Hot-spot print-through between thinned tiers

Result

A stack consists of identical passive tiers of thickness t and conductivity k, joined by bonds of area resistance R. A power pattern of lateral wavenumber w is generated in a tier below them. In a long stack its temperature amplitude falls by the factor exp(−m) per passive tier, with

cosh m = cosh(wt) + (kRw/2) sinh(wt),   m > 0.

The derivation follows the heat through one tier and one bond, finds the two amplitude sequences that a periodic stack permits, and lets the far end of the stack select between them. The amplitude ratios in a stack of finite length and the pattern's temperature amplitude in the source tier, in kelvins, follow from the same steps.

1. Premises and conventions

P1. The state is steady. T(x,y,z) is the temperature rise above the coolant, and z points from the source tier into the passive tiers.

P2. Each passive tier is a homogeneous, isotropic slab with constant k. Its wiring layers are counted as part of the bond.

P3. A bond has no thickness in the model. It passes heat along z alone, and a flux q (in W/m²) through it causes a temperature drop Rq. R is the same everywhere, in m² K/W.

P4. The passive tiers contain no heat source. With constant k and R the equations are linear, so the temperature field caused by the tiers' own power is computed separately and added.

P5. The power pattern is proportional to a function φ(x,y) with

∂²φ/∂x² + ∂²φ/∂y² = −w²φ,   w > 0,   (1)

and φ has zero normal derivative at the side walls, which are insulated. An example is φ = cos(ax) cos(by), for which w² = a² + b², on a die whose edges lie at extrema of the two cosines.

P6. The source tier is connected to the coolant through a finite area resistance, uniform in x and y.

Under these premises T = θ(z) φ(x,y) can satisfy every equation and every boundary condition, because each of them then contains φ as a common factor. It is also the one solution. The difference of two solutions has no source. Multiplying its heat equation by the difference itself and integrating over the stack gives a sum of non-negative terms (conduction in the slabs, drops at the bonds, drop to the coolant) equal to zero. Each term therefore vanishes, and so does the difference.

The amplitudes used below are θ(z), in K, and the flux amplitude q(z) = −k dθ/dz, in W/m². Three abbreviations shorten the algebra:

G = kw,   C = cosh(wt),   S = sinh(wt).

G has the unit W/(m² K).

2. One tier

In a slab without sources the heat equation is ∇²T = 0. Inserting T = θφ and using (1) gives

d²θ/dz² = w²θ.   (2)

Let z be measured from the lower face of the tier, where the amplitudes are θ(0) and q(0). The solution of (2) with these starting values is

θ(z) = θ(0) cosh(wz) − [q(0)/G] sinh(wz).   (3)

At z = 0 it returns θ(0), and −k times its slope there is kw q(0)/G = q(0). Differentiating (3) gives the flux:

q(z) = −G θ(0) sinh(wz) + q(0) cosh(wz).   (4)

At the upper face, z = t, equations (3) and (4) form a matrix relation between the states (θ, q):

(θ, q) at top = A · (θ, q) at bottom,   A = [[C, −S/G], [−GS, C]].   (5)

Matrices are written row by row. The determinant of A is C² − S² = 1.

The flux is not conserved along z. Integrating (2) over the tier gives

q(0) − q(t) = k w² ∫₀ᵗ θ dz.   (6)

The right side is the heat that lateral conduction carries from the warm to the cool parts of the pattern within this tier. This is the mechanism of the decay.

3. One bond and one period

Across a full bond q is continuous and θ drops by Rq. Cutting each bond into two halves of resistance R/2 makes the repeating unit symmetric: half a bond, a tier, half a bond. The matrix of a half bond is

B = [[1, −R/2], [0, 1]].   (7)

The plane in the middle of a bond is called a mid-plane. The value of θ there is the mean of the values on the two faces of the bond. Mid-plane 0 lies between the source tier and passive tier 1, and mid-plane n lies above passive tier n. With u_n = (θ_n, q_n) the state at mid-plane n,

u_{n+1} = M u_n,   M = B A B.   (8)

The product is formed in two steps. First,

A B = [[C, −RC/2 − S/G], [−GS, C + GRS/2]].

Multiplication by B from the left subtracts R/2 times the second row from the first:

M = [[C + GRS/2, −(S/G + RC + GR²S/4)], [−GS, C + GRS/2]].   (9)

The two diagonal elements are equal. Call them D:

D = C + GRS/2 = cosh(wt) + (kRw/2) sinh(wt).   (10)

For w > 0 the first term exceeds 1 and the second is not negative, so D > 1. Hence there is one positive number m with

cosh m = D.   (11)

The off-diagonal elements follow from m as well. Squaring D and using C² − 1 = S²,

sinh² m = D² − 1 = S² + GRSC + G²R²S²/4 = GS · (S/G + RC + GR²S/4).   (12)

The last bracket is the one in (9). With the definition

Z = sinh m / (GS),   (13)

the upper right element of M is −sinh² m/(GS) = −Z sinh m, and the lower left one is −GS = −(sinh m)/Z. Therefore

M = [[cosh m, −Z sinh m], [−(sinh m)/Z, cosh m]].   (14)

Z has the unit of an area resistance, m² K/W.

4. The two sequences a periodic stack permits

Apply (14) to the state (Z, 1). The first component is Z cosh m − Z sinh m = Z exp(−m), and the second is −sinh m + cosh m = exp(−m). So

M (Z, 1) = exp(−m) (Z, 1).   (15)

In the same way

M (Z, −1) = exp(+m) (Z, −1).   (16)

The two vectors are linearly independent, so every state at mid-plane 0 is a combination of them. Repeated use of (8) then gives, with two constants a and b,

θ_n = Z [a exp(−nm) + b exp(nm)],
q_n = a exp(−nm) − b exp(nm).   (17)

The part with a carries heat away from the source tier. The part with b is the response of the far end.

5. The far end and the long stack

Let there be N passive tiers, and let the outer face of tier N be joined to the coolant by an area resistance R_f, so that θ = R_f q on that face. Mid-plane N is defined by adding a half bond to the face in the calculation, which lowers θ by Rq/2 and leaves q unchanged. The condition there is

θ_N = X q_N,   X = R_f − R/2.   (18)

Insert (17) and write α = a exp(−Nm) and β = b exp(Nm). Then Z(α + β) = X(α − β), which gives

β/α = r,   r = (X − Z)/(X + Z).   (19)

The denominator is positive: (12) shows that sinh m > GRS/2, so Z > R/2, while X ≥ −R/2. Thus r is a finite number that does not depend on N. With b = a r exp(−2Nm), the ratio of amplitudes is

θ_n/θ_0 = [exp(−nm) + r exp(−(2N − n)m)] / [1 + r exp(−2Nm)].   (20)

Now hold n fixed and let N grow without bound. Both terms with r vanish, and

θ_n/θ_0 → exp(−nm).   (21)

This holds for every R_f ≥ 0. "Long" therefore means the limit N → ∞ at a fixed tier number n.

The factor exp(−m) is not limited to mid-planes. The state at a height z inside tier n + 1 follows from u_n by a half bond and by (3) and (4), which are the same operations in every tier. In the long stack u_{n+1} = exp(−m) u_n, so the amplitude at any fixed height in the tier, for example in the device layer, also changes by exp(−m) from one tier to the next. With (10) and (11) this proves the result:

cosh m = cosh(wt) + (kRw/2) sinh(wt).   (22)

6. What the formula says

Perfect bonds. For R = 0 equation (22) gives m = wt. This is the decay exp(−wz) in a continuous solid, taken over one thickness t. For R > 0 the right side is larger, so m > wt: the bonds strengthen the decay per tier.

Fine and coarse patterns. Both terms of (22) increase with w, and so does m. A general power map is a sum of patterns, each with its own w. The fine components lose a larger fraction per tier than the coarse ones, and the map becomes smoother as it passes up a long stack.

Coarse limit. The expansion of (22) for small w at fixed t, k and R is

cosh m = 1 + w²t(t + kR)/2 + terms of order w⁴.

Since cosh m = 1 + m²/2 + terms of order m⁴, the leading behaviour is

m ≈ w √[t(t + kR)].   (23)

The length kR is the thickness of tier material that has the same resistance as one bond.

Lumped limit. Let wt → 0 while the product ktRw² is held fixed. Then cosh(wt) → 1 and (kRw/2) sinh(wt) → ktRw²/2, so

cosh m → 1 + ktRw²/2.   (24)

This is the ladder in which each tier has a single temperature across its thickness. At finite wt the right side of (24) is smaller than that of (22), because cosh(wt) > 1 and sinh(wt) > wt. The lumped ladder thus gives too small an m and too much print-through in a long stack.

Fine limit. For wt → ∞ both hyperbolic functions approach exp(wt)/2, and cosh m approaches exp(m)/2. Hence

m − [wt + ln(1 + kRw/2)] → 0.   (25)

The first term belongs to the tier and the logarithm to the bond.

7. A finite stack with an insulated far face

If no heat leaves through the outer face of tier N, then R_f → ∞ and r → 1. Multiplying numerator and denominator of (20) by exp(Nm) gives

θ_n/θ_0 = cosh[(N − n)m] / cosh(Nm).   (26)

The added half bond carries no flux here, so θ_N is the amplitude on the outer face itself. Its value relative to mid-plane 0 is 1/cosh(Nm). Because cosh(Nm) < exp(Nm), this is larger than the long-stack value exp(−Nm). For Nm → ∞ the ratio of the two tends to 2.

The uniform part of the power map has w = 0. Its flux is constant through each passive tier and zero at the insulated face, hence zero everywhere in the passive tiers. They take on the full mean temperature rise that the source tier has at its bonded face. What decays is the pattern about the mean.

8. The amplitude in the source tier

Equation (26) gives ratios. For kelvins, let the source be a thin device layer at the bonded face of the source tier, with the power per area p φ(x,y). The source tier has thickness d and the same k, and its rear face is joined to the coolant by the area resistance R_s. The amplitude in the device layer is θ_c.

Upward. With r = 1, equation (17) gives θ_0 = Z coth(Nm) q_0. The half bond below mid-plane 0 adds R/2, so the resistance seen by the device layer is

X_u = θ_c/q_0 = R/2 + Z coth(Nm).   (27)

Downward. Equations (3) and (4) hold in the source tier too, with the distance measured from the device layer towards the rear. Let q_d be the flux amplitude that enters the source tier. The condition θ = R_s q at distance d reads

θ_c cosh(wd) − (q_d/G) sinh(wd) = R_s [−G θ_c sinh(wd) + q_d cosh(wd)].

Dividing by cosh(wd) and solving for the ratio gives

X_d = θ_c/q_d = [R_s + tanh(wd)/G] / [1 + G R_s tanh(wd)].   (28)

Energy conservation in the device layer requires p = q_0 + q_d, so

θ_c = p / (1/X_u + 1/X_d).   (29)

The amplitude at mid-plane 0 is θ_0 = θ_c − R q_0/2 with q_0 = θ_c/X_u.

9. Numerical illustration: a core pattern through hybrid-bonded SRAM tiers

The model stack has a core tier at the coolant side and N = 8 hybrid-bonded SRAM tiers on it, with an insulated outer face. The SRAM power is left out according to P4.

Given:
- SRAM tier thickness t = 10 µm
- core tier thickness d = 200 µm
- core pattern φ = cos(2πx/L) cos(2πy/L) with L = 1 mm
- pattern amplitude p = 100 W/cm², superposed on a mean power density at least as large

Assumed model parameters:
- conductivity of all tiers k = 120 W/(m K)
- bond resistance, wiring layers included, R = 0.3 mm² K/W
- resistance from the core tier to the coolant R_s = 10 mm² K/W

Step 1, wavenumber. Both directions contribute (2π/L)², so w = 2√2 π/L = 8.89 per mm, and wt = 0.0889.

Step 2, decay per tier. Equation (22) gives cosh m = 1.0182 and m = 0.190. In a long stack each tier would pass on the fraction exp(−m) = 0.827 of the amplitude. The coarse formula (23) gives m ≈ 0.191. The lumped formula (24) gives 0.168, which is 12 percent below the value from (22). The length kR is 36 µm, to be compared with t = 10 µm.

The pattern period L is varied in the plot of the long-stack fraction exp(−m), with t = 10 µm and k = 120 W/(m K) held fixed, and with R = 0.3 mm² K/W except on the curve for perfect bonds. Coarse patterns pass each tier almost undiminished, while fine ones are strongly damped. The lumped ladder lies above the full result, and perfect bonds would let still more of the pattern through.

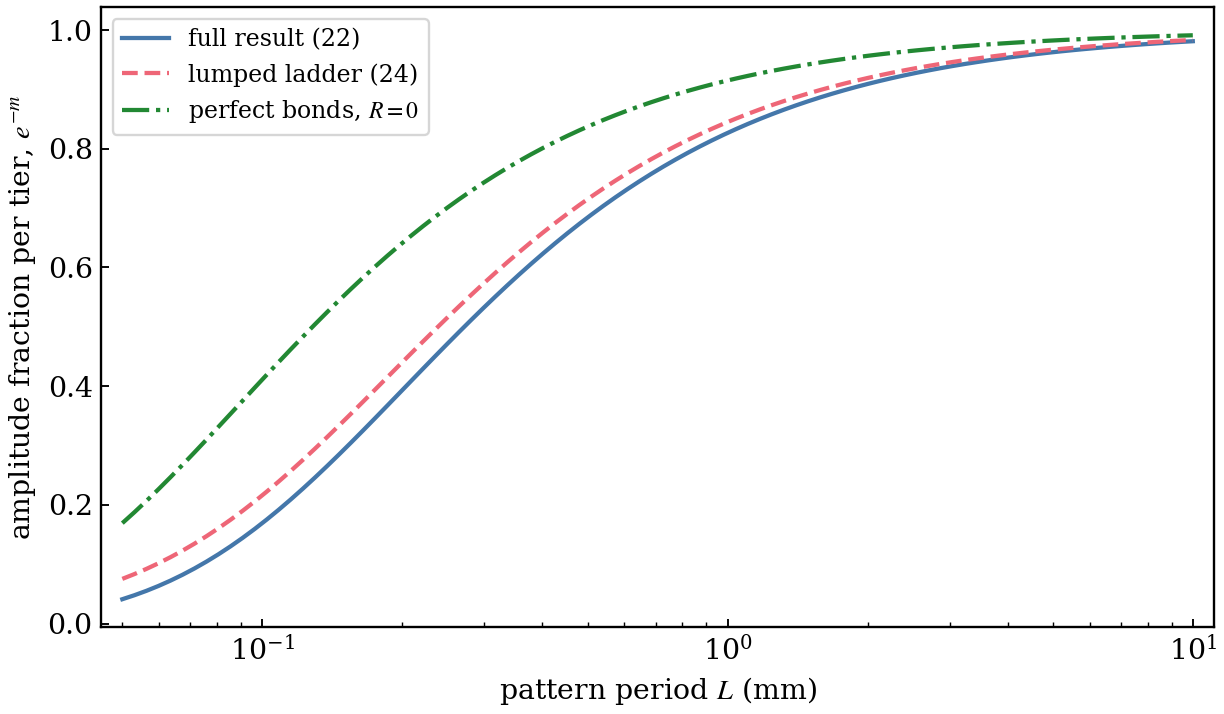

Step 3, source amplitude. From (13), Z = 2.02 mm² K/W. Equations (27) and (28) give X_u = 2.37 mm² K/W and X_d = 0.983 mm² K/W. With (29) the amplitude in the core device layer is θ_c = 0.695 K, and at mid-plane 0 it is θ_0 = 0.651 K.

Step 4, print-through. Equation (26) gives the amplitudes along the stack:

mid-plane n | θ_n in K | θ_n/θ_0
0 | 0.651 | 1
2 | 0.468 | 0.719
4 | 0.353 | 0.543
6 | 0.291 | 0.447
8 | 0.271 | 0.416

The last row is the outer face of the top SRAM tier. The long-stack factor for the same number of tiers is exp(−Nm) = 0.218; the insulated face raises it to 0.416. Relative to the core device layer, the top SRAM tier of this model receives 39.0 percent of the pattern amplitude.